QUESTION: Energy is not constant in my Na₉⁺ run after a dipole boost. Can I extract what the local potential does wrong?

I propagate the eight valence electrons of Na₉⁺ (two s-like, six p-like, closed shell) with fixed ions and a local ionic potential. The functional is the self-interaction-corrected local spin density,

E_xc = E_LSD[n↑, n↓] − Σ_j (E_H[n_j] + E_LSD[n_j, 0]),

and all orbitals feel one local KLI potential v_xc. At t = 0 every orbital gets the same velocity along z. After that no external field acts, yet the total energy E changes. I recorded

ξ = d_s − d_p, the displacement of the s-shell centroid minus that of the p-shell centroid,
w_s, w_p, the velocities of the two centroids,
P = dE/dt.

The numbers are made for this exercise and rounded like run output.

t (fs) | ξ (Å) | w_s (Å/fs) | w_p (Å/fs) | P (meV/fs)
0.4 | 0.0257 | 0.074 | -0.059 | -2.4
0.6 | 0.0455 | -0.568 | -0.598 | 5.8
0.8 | 0.0284 | -0.948 | -0.744 | 9.8
1.0 | -0.0267 | -0.745 | -0.442 | -9.5
1.2 | -0.0715 | -0.002 | 0.096 | -3.9

The standard errors, independent of each other, are 0.1 meV/fs for P, 0.0001 Å for ξ and 0.001 Å/fs for each velocity. At t = 0.6 fs I also evaluated ∫ n ∂v_xc/∂z d³r = 11.3 ± 0.2 meV/Å. Which parameters of the potential follow from this, and how well are they known?

ANSWER

Two force constants follow from the table. Their sum measures the net force that v_xc exerts on the electrons, and your separate integral checks it.

1. The energy balance

Define u_j by δE_xc/δφ_j* = u_j φ_j. The orbitals obey

iħ ∂φ_j/∂t = (T + v_ext + v_H + v_xc) φ_j,

with T the kinetic energy operator. Differentiating E = T_s + E_ext + E_H + E_xc gives

dE/dt = ∫ n ∂v_ext/∂t d³r + 2 Re Σ_j ⟨∂φ_j/∂t| T + v_ext + v_H + u_j |φ_j⟩.

Add and subtract v_xc inside the bracket. The part with the propagating Hamiltonian is iħ⟨∂φ_j/∂t|∂φ_j/∂t⟩, which is imaginary and drops out. What remains is

dE/dt − ∫ n ∂v_ext/∂t d³r = 2 Re Σ_j ⟨∂φ_j/∂t| u_j − v_xc |φ_j⟩.

The right side is the defect. It vanishes if each orbital is propagated with its own u_j, as in generalised Kohn-Sham propagation. The same holds in time-dependent Hartree-Fock, where u_j φ_j stands for the exchange operator acting on φ_j. For a two-electron singlet with your functional, both electrons share one u, and the KLI potential equals u plus a spatial constant. That constant multiplies the time derivative of a conserved norm, so the defect is zero there too. With s and p orbitals under one local potential, neither argument applies.

For your functional u_j is a real function of position,

u_j = v_LSD[n↑, n↓] − v_H[n_j] − v_LSD[n_j, 0],

and with static v_ext the balance becomes

P = Σ_j ∫ (u_j − v_xc) ∂n_j/∂t d³r.

2. Reduction to two constants

The model's premise is that each orbital density moves rigidly along z, by d_s(t) in the s shell and by d_p(t) in the p shell, and that each is mirror-symmetric in z about its own centre. Then ∂n_j/∂t = −w_j ∂n_j/∂z, where w_j is the velocity of its shell. Integration by parts gives

P = −w_s G_s − w_p G_p,
G_a = Σ_(j in shell a) ∫ n_j ∂(v_xc − u_j)/∂z d³r.

The KLI potential is

v_xc = Σ_j n_j (u_j + c_j)/n, c_j = ∫ n_j (v_xc − u_j) d³r,

up to a common constant, which exerts no force. It is built from the instantaneous orbital densities and moves along when all of them are shifted together. G_s and G_p therefore depend on ξ alone. Reflection in z reverses both ξ and G_a, so G_a is odd in ξ. To first order in ξ,

G_s = κ_s ξ, G_p = κ_p ξ,
P = −ξ (κ_s w_s + κ_p w_p).

κ_s and κ_p are the unknowns. Their sum λ = κ_s + κ_p has a direct meaning. E_xc does not change when all densities shift together, hence Σ_j ∫ n_j ∂u_j/∂z d³r = 0 and

∫ n ∂v_xc/∂z d³r = G_s + G_p = λ ξ.

A potential that obeys the zero-force theorem has λ = 0. Since w_s − w_p = dξ/dt, the rate can also be written

P = −d(κ_s ξ²/2)/dt − λ ξ w_p.

If λ were zero, E + κ_s ξ²/2 would be constant and E would return to its value whenever |ξ| did. The λ term destroys that bookkeeping.

3. The fit

For row k put x_k = −ξ_k w_s,k and y_k = −ξ_k w_p,k, so that P_k = κ_s x_k + κ_p y_k. With S_xx = Σ x_k², S_yy = Σ y_k², S_xy = Σ x_k y_k and Δ = S_xx S_yy − S_xy², unweighted least squares gives

κ_s = Σ_k g_k P_k, g_k = (S_yy x_k − S_xy y_k)/Δ,
κ_p = Σ_k h_k P_k, h_k = (S_xx y_k − S_xy x_k)/Δ.

Your table yields

κ_s = 0.800 eV/Å²
κ_p = −0.549 eV/Å²
λ = 0.251 eV/Å²

4. How the errors carry through

An error in P_k enters κ_s with weight g_k. Errors in ξ_k and the velocities change x_k and y_k. To first order their effect equals that of a shifted rate, so the effective error of row k is

η_k = δP_k + (κ_s w_s,k + κ_p w_p,k) δξ_k + ξ_k (κ_s δw_s,k + κ_p δw_p,k).

The changes of g_k and h_k also multiply the fit residuals, but the residuals are themselves of the order of the errors, which makes that contribution second order. For independent errors the variance of η_k is

σ_k² = σ_P² + (κ_s w_s,k + κ_p w_p,k)² σ_ξ² + ξ_k² (κ_s² + κ_p²) σ_w²,

and therefore

σ²(κ_s) = Σ g_k² σ_k²,
σ²(κ_p) = Σ h_k² σ_k²,
σ²(λ) = Σ (g_k + h_k)² σ_k².

The standard errors are

σ(κ_s) = 0.0093 eV/Å²
σ(κ_p) = 0.011 eV/Å²
σ(λ) = 0.0031 eV/Å²

The sum is known better than either constant, because the errors of κ_s and κ_p are anticorrelated. Adding their two variances would miss this; the weights g_k + h_k keep it.

5. Two checks

The sum of squared residuals divided by σ_P² is 2.95. Errors in P alone give an expectation of 3 for five rows and two fitted constants, so the table does not call for a further term in P.

Do all five rows agree on one pair of constants? Dividing P by −ξ w_p turns the model into a straight line in w_s/w_p with intercept κ_p and slope κ_s, and the rows lie close to the line drawn with the fitted κ_s = 0.800 eV/Å² and κ_p = −0.549 eV/Å². Where the two shells move at equal velocity, the height of the line is λ, and it is above zero.

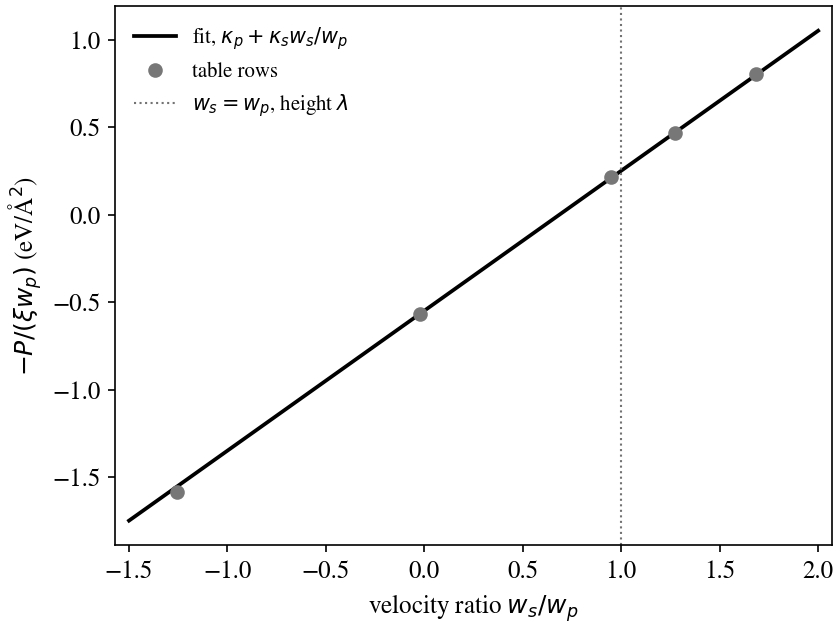

The second check uses a number that did not enter the fit. At t = 0.6 fs the inferred λ predicts

∫ n ∂v_xc/∂z d³r = λ ξ = 11.4 meV/Å.

Your direct value is 11.3 meV/Å, and the difference is smaller than that reading's own standard error.

So within the rigid-shell model, λ lies 80 standard errors from zero. The energy change in your table is accounted for by the mismatch between the shared v_xc and the shell-specific u_j, and part of that mismatch is a net force of the electrons on themselves.